Which scanners run low: a two-level yield model inferred from twenty tool means

1. Data and unknowns

I have a mean yield for each of k = 20 lithography scanners in a foundry. From these means I want to infer which scanners run low, by how much, and how the errors of the data enter the answer. The values are made for this exercise and rounded as data are. Each scanner contributes n = 25 lots, and each lot passes through a single scanner at the layer in question. Yields are in percent, and differences of yield are in percentage points, or points for short.

scanner   mean (%)     scanner   mean (%)
 1        90.47        11        90.83
 2        89.93        12        87.62
 3        87.83        13        90.54
 4        90.71        14        89.68
 5        90.25        15        90.33
 6        91.18        16        88.05
 7        87.21        17        90.96
 8        88.36        18        90.16
 9        90.39        19        87.48
10        90.07        20        90.62

The pooled standard deviation of the lots about their own scanner's mean is s = 2.03 points. This value and the means are rounded to steps of 0.01 point.

I keep the lot counts general as long as the algebra allows. Tool i has nᵢ > 0 lots with yields yᵢⱼ and mean mᵢ. The total count is N = Σ nᵢ, here 500, and the grand mean is m̄ = Σ nᵢmᵢ/N. The sums of squares within and between tools are

W = Σᵢ Σⱼ (yᵢⱼ − mᵢ)²,   T = Σᵢ nᵢ(mᵢ − m̄)²,

and s² = W/(N − k).

My model is a yield tree with a single split on tool identity. The tools fall into two nonempty groups, L (low) and H (high), and

yᵢⱼ = μ_L + εᵢⱼ for i in L,   yᵢⱼ = μ_H + εᵢⱼ for i in H.   (1)

The errors εᵢⱼ are assumed independent and normal, with mean zero and a common variance σ². The unknowns are the membership of L, the two levels with their gap Δ = μ_H − μ_L > 0, and σ.

2. From the likelihood to a gain

At fixed σ the log-likelihood of (1) is a constant minus S/(2σ²), where S is the sum of squared deviations of the lot yields from their group's level. I therefore minimise S over the levels and over the divisions of the tools. A division is an unordered pair of nonempty groups A and B. Dropping the empty and the full set from the 2ᵏ subsets, and counting each subset together with its complement once, leaves 2ᵏ⁻¹ − 1 divisions, here 524287.

For values of total weight w and weighted mean a, the sum of squares about a level c equals the sum of squares about a plus w(a − c)², because the cross term vanishes. The best level for a group is thus its mean. Applying the same identity to two sets with weights w₁, w₂ and means a, b, with c their common mean, shows that merging them raises the sum of squares by

w₁(a − c)² + w₂(b − c)² = w₁w₂(b − a)²/(w₁ + w₂).   (2)

Now let A and B hold N_A and N_B lots, with lot-weighted means a and b. Write R for the sum of nᵢ(mᵢ − a)² over A plus the sum of nᵢ(mᵢ − b)² over B. At the best levels S = W + R, and (2) gives T = R + G, so that

S = W + T − G,   G = (N_A N_B/N)(b − a)².   (3)

W and T do not depend on the division. The best division is the one with the largest gain G, and the counts and tool means suffice to find it.

3. The ordering theorem

Let all nᵢ be positive, let the tool means not all be equal, and let every division be admissible. Take any division that maximises G, labelled so that a ≤ b. I claim that every tool mean in A lies below (a + b)/2 and every tool mean in B lies above it.

First, a < b. Splitting off a tool with the largest mean gives a positive gain, so the maximum is positive, and by (3) the two group means differ.

Next I move a single tool. Suppose A holds tool i and at least one other tool. Without tool i the group has N_A − nᵢ lots and a mean a′ that satisfies

mᵢ − a′ = N_A(mᵢ − a)/(N_A − nᵢ).

By (2), taking the tool out of A lowers R by nᵢ(N_A − nᵢ)(mᵢ − a′)²/N_A, and putting it into B raises R by nᵢN_B(mᵢ − b)²/(N_B + nᵢ). The net change is

δR = nᵢ[N_B(mᵢ − b)²/(N_B + nᵢ) − N_A(mᵢ − a)²/(N_A − nᵢ)].   (4)

At a best division δR ≥ 0. In (4) the factor on (mᵢ − b)² is below 1 and the factor on (mᵢ − a)² is above 1. If |mᵢ − a| ≥ |mᵢ − b|, then mᵢ − a is nonzero, since a ≠ b, and δR is negative, a contradiction. Hence |mᵢ − a| < |mᵢ − b|. If tool i is alone in A, then mᵢ = a and the same inequality holds. Since

(mᵢ − b)² − (mᵢ − a)² = (b − a)(a + b − 2mᵢ),

and since the argument applies to B with the roles exchanged,

mᵢ < (a + b)/2 for i in A,   mᵢ > (a + b)/2 for i in B.   (5)

This proves the claim. The best division is a cut through the list of tools sorted by mean yield, and k − 1 cuts replace 2ᵏ⁻¹ − 1 divisions. The inequalities are strict, so a best division keeps tools with equal means together, and ties may be sorted in any order. The proof used the squared-error criterion and no property of the error distribution.

The conclusion needs the premise that every division is admissible. Take three tools with ascending means and with 1, 4 and 1 lots, and demand at least two lots in each group. Both cuts are then forbidden, and the one admissible division sets the middle tool against the outer two.

To evaluate the cuts I keep two running sums along the sorted list. Let Nⱼ be the number of lots on the first j tools, and Dⱼ the sum of nᵢ(mᵢ − m̄) over those tools. Then a − m̄ = Dⱼ/Nⱼ and b − m̄ = −Dⱼ/(N − Nⱼ), and (3) becomes

Gⱼ = N Dⱼ²/[Nⱼ(N − Nⱼ)],   j = 1, …, k − 1.   (6)

As a check with unequal counts, I take scanners 1 to 8 and give scanner i the weight nᵢ = i. Among all 127 divisions of these eight, a single one reaches the gain of the best of the 7 cuts, namely that cut itself.

4. The inversion

The grand mean is 89.63 %, and T = 829.5 points². In the sorted list below, Gⱼ is the gain from cutting just after position j.

 j   scanner   mean (%)   Gⱼ (points²)
 1      7      87.21      154.6
 2     19      87.48      291.0
 3     12      87.62      425.8
 4      3      87.83      550.5
 5     16      88.05      663.7
 6      8      88.36      753.5
 7     14      89.68      689.8
 8      2      89.93      619.7
 9     10      90.07      553.8
10     18      90.16      494.5
11      5      90.25      439.5
12     15      90.33      388.1
13      9      90.39      340.8
14      1      90.47      294.9
15     13      90.54      250.7
16     20      90.62      206.9
17      4      90.71      162.4
18     11      90.83      114.6
19     17      90.96      62.9
20      6      91.18

The largest gain is G₆, and by the theorem no other division does better. The inferred low group consists of scanners 3, 7, 8, 12, 16 and 19. It has k_L = 6 tools and N_L = 150 lots, against k_H = 14 tools and N_H = 350 lots in the high group. The fitted levels are a = 87.76 % and b = 90.44 %, and their difference is 2.68 points. The midpoint, 89.10 %, lies between the sixth and seventh sorted means, as (5) requires. The split leaves R = 76.0 points² of the variation between tools.

5. Rounding errors

Each tabulated mean differs from its unrounded value by at most η = 0.00500 point. A group mean is an average with positive weights, so it too is off by at most η, and a difference of group means is off by at most 2η. By (3), √G = √(N_A N_B/N)·|b − a|. Since N_A N_B ≤ N²/4, the change of √G for any division obeys

|δ√G| ≤ 2η√(N_A N_B/N) ≤ η√N.   (7)

The smallest spacing between neighbours in the sorted list is 0.06 point, which exceeds 2η. The unrounded means therefore have the same order, and by the theorem their best division is among the same 19 cuts. The second-best cut is j = 7, and the lead over it is √G₆ − √G₇ = 1.19 points. By (7), rounding can alter the lead over any cut by at most 2η√N = 0.22 point, which is less. The unrounded data thus select the same six scanners, and their gap is within 0.01 point of mine.

6. Sampling errors of the levels

Here I take the division to be the true one, fixed beforehand; section 7 deals with the chance that it is wrong. Under (1) the tool means are independent and normal with variances σ²/nᵢ. The group means rest on disjoint lots, so they are independent, with expectations μ_L and μ_H and

Var(a) = σ²/N_L,   Var(b) = σ²/N_H,   Var(b − a) = σ²N/(N_L N_H).   (8)

For σ I use s. By Cochran's theorem for normal errors, W is independent of the tool means and W/σ² follows a χ² law with N − k = 480 degrees of freedom. The search over divisions uses the means and so does not bias s². The variance of s² is 2σ⁴/(N − k), which to first order gives s the standard error σ/√(2(N − k)). With s in place of σ, the parameters and their standard errors are

μ_L = (87.76 ± 0.17) %,
μ_H = (90.44 ± 0.11) %,
Δ = (2.68 ± 0.20) points,
σ = (2.03 ± 0.07) points.

The rounding bound on the gap is 0.050 of its standard error. If the six low scanners were brought to the upper level at unchanged loads, the model's mean yield would rise by N_LΔ/N = (0.80 ± 0.06) points.

7. Sampling errors of the membership

Membership is discrete, so I express its error as the probability that the best division differs from the true one. Define a vector v with components vᵢ = √nᵢ·mᵢ. Its components are independent and normal, each with variance σ². To a division A, B assign the vector u_A with components

−√[nᵢN_B/(N N_A)] for i in A,   +√[nᵢN_A/(N N_B)] for i in B.

Its squared length is N_B/N + N_A/N = 1, and it is orthogonal to the vector with components √nᵢ. Its scalar product with v is √(N_A N_B/N)(b − a), so G = (u_A·v)². Under (1) the expectation of v is a multiple of the vector with components √nᵢ plus σγu_L, where u_L belongs to the true division and

γ = (Δ/σ)√(N_L N_H/N).

Take a rival division and put ρ = u_A·u_L. The rival beats the true division when (u_L·v)² − (u_A·v)² < 0. This difference is the product of

X = (u_L − u_A)·v   and   Y = (u_L + u_A)·v.

The two vectors in brackets are orthogonal, so the normal variables X and Y are independent. Their means are σγ(1 − ρ) and σγ(1 + ρ), and their variances are 2σ²(1 − ρ) and 2σ²(1 + ρ). The product is negative when one factor is negative and the other positive. With Q the upper tail probability of the standard normal law, the rival wins with probability

P(ρ) = p + q − 2pq,   p = Q(γ√((1 − ρ)/2)),   q = Q(γ√((1 + ρ)/2)).   (9)

From here on I use the equal lot counts of my data. Form A from L by removing r tools and adding t tools of H, so that A has k_A = k_L − r + t members. Summing the products of components over the four classes of tools (in or out of L, in or out of A) gives

ρ(r, t) = (k_L k_H − r k_H − t k_L)/√[k_L k_H k_A(k − k_A)].   (10)

There are C(k_L, r)C(k_H, t) such sets, with C the binomial coefficient. The fitted division is wrong when some rival wins, so Boole's inequality bounds the probability of a wrong division by

U = ½ Σ′ C(k_L, r) C(k_H, t) P(ρ(r, t)).   (11)

The sum runs over 0 ≤ r ≤ k_L and 0 ≤ t ≤ k_H. The prime omits the four corners of this range, which stand for L, H, the empty set and the full set. The factor ½ corrects for counting each rival once as A and once as B.

I evaluate these probabilities for the model with its parameters set to the inferred values, which gives γ = √G₆/s = 13.5. A rival that places one given high scanner in the low group wins with probability 8.4 × 10⁻⁴. One that places a given low scanner in the high group wins with probability 5.1 × 10⁻⁴. Any single rival supplies a lower bound, and (11) supplies the upper one:

8.4 × 10⁻⁴ ≤ probability of a wrong division ≤ 0.016.

The twenty rivals that move a single scanner make up 92 % of U.

For an exchange of two scanners, r = t = 1, equation (10) gives 1 − ρ = k/(k_L k_H), and so p = Q(Δ√n/(σ√2)). This agrees with a direct calculation of the chance that a given low scanner shows a higher mean than a given high one, since the difference of their means has expectation Δ and standard deviation σ√(2/n). Summed over the k_L k_H pairs, it bounds the probability that the two groups interleave in the sorted list by 1.3 × 10⁻⁴. That is less than half the lower bound above. In the fitted model, a wrong division therefore comes more often from a misplaced cut in a correctly separated list than from a list in which the groups are mixed.

The estimate of γ has an error of its own. At the true division u_L·v/σ has unit variance and is independent of s, so to first order

Var(γ estimate) = 1 + γ²/(2(N − k)).

The standard error is 1.1. Lowering γ by this amount raises U to 0.041, and raising γ by it lowers U to 0.0062.

I can now attach the membership error to the gap. Treat σ as known and form the interval of two standard errors on either side of the fitted gap, here ±0.40 point. When the division is right, the fitted gap is |b − a| for the true groups, which is no farther from Δ than b − a is. A miss thus requires a wrong division or a deviation of b − a by more than two standard errors. In the fitted model its probability is at most 2Q(2) + U = 0.062, against 2Q(2) = 0.046 for groups known beforehand.

At fixed Δ and σ, γ grows as √n. Both p and q are below ½ and fall as γ grows, so P and U fall too. The smallest count that brings U below 0.001 at the inferred parameters is 38 lots per scanner.

The plot below shows the bounds against the lot count n, with six low and fourteen high scanners and with Δ = 2.68 points and σ = 2.03 points held fixed. The probability of a wrong division lies between U and the probability of the single rival that places one given high scanner in the low group, and U falls from 0.016 at my 25 lots to below 0.001 at 38. The bound on interleaving falls faster than either, so at large counts the remaining risk is almost entirely that of a misplaced cut.

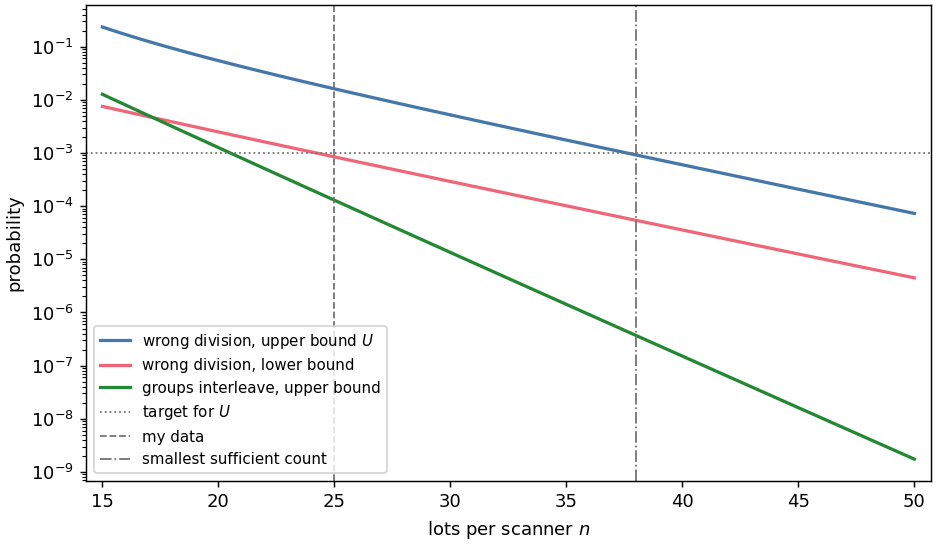

8. One level, two levels or more

I still have to compare the gain with what noise would produce if all scanners shared one level μ. For a division fixed beforehand, G/σ² would then follow a χ² law with one degree of freedom and have mean 1. My 19 cuts are chosen after sorting, and the theorem makes their maximum the maximum over all 524287 divisions.

A lower bound on the mean of that maximum follows from the middle cut. Write mᵢ = μ + σzᵢ/√n with independent standard normal zᵢ, and let Z be the sum of the ten largest zᵢ minus the sum of the ten smallest. Equation (3) gives G₁₀ = σ²Z²/k. A tool belongs to the upper ten when at least ten of the other 19 lie below it. Z is twice the upper sum minus the sum of all zᵢ, and the latter has expectation zero. With φ the standard normal density and E the expectation,

E[Z] = 2k ∫ z φ(z) Σⱼ C(19, j)(1 − Q(z))ʲ Q(z)¹⁹⁻ʲ dz = 15.35,   (12)

where j runs from 10 to 19 and z over the real line. Since E[Z²] ≥ E[Z]², the best gain from pure noise has a mean of at least σ²E[Z]²/k = 11.8 σ². Boole's inequality for 19 divisions fixed beforehand, at a false-alarm probability of 0.05, would put the threshold at z²σ² with 2·19·Q(z) = 0.05, that is, at 9.0 σ². This threshold lies below the mean best gain of pure noise.

For a bound that allows for the search I use G ≤ T, which holds for every division because R ≥ 0. With a single level, T/((k − 1)s²) follows the F law with k − 1 and N − k degrees of freedom. My data give G₆/s² = 183. The probability that noise yields a best gain this large, in units of s², is at most the tail of that F law beyond G₆/((k − 1)s²) = 9.62, which is 7.5 × 10⁻²⁴. I reject a single level.

The residual tests whether two levels suffice. At the true division of model (1), R/((k − 2)s²) follows the F law with k − 2 and N − k degrees of freedom. My value is 1.02, and the tail beyond it is 0.43. The minimised R cannot exceed the R of the true division and equals it when the division is right. In the fitted model, the tail probability that allows for the search therefore lies between this tail and the same tail less U, which is 0.41. Both exceed 0.05, so at that false-alarm probability the data do not reject two levels, with six scanners running (2.68 ± 0.20) points below the other fourteen.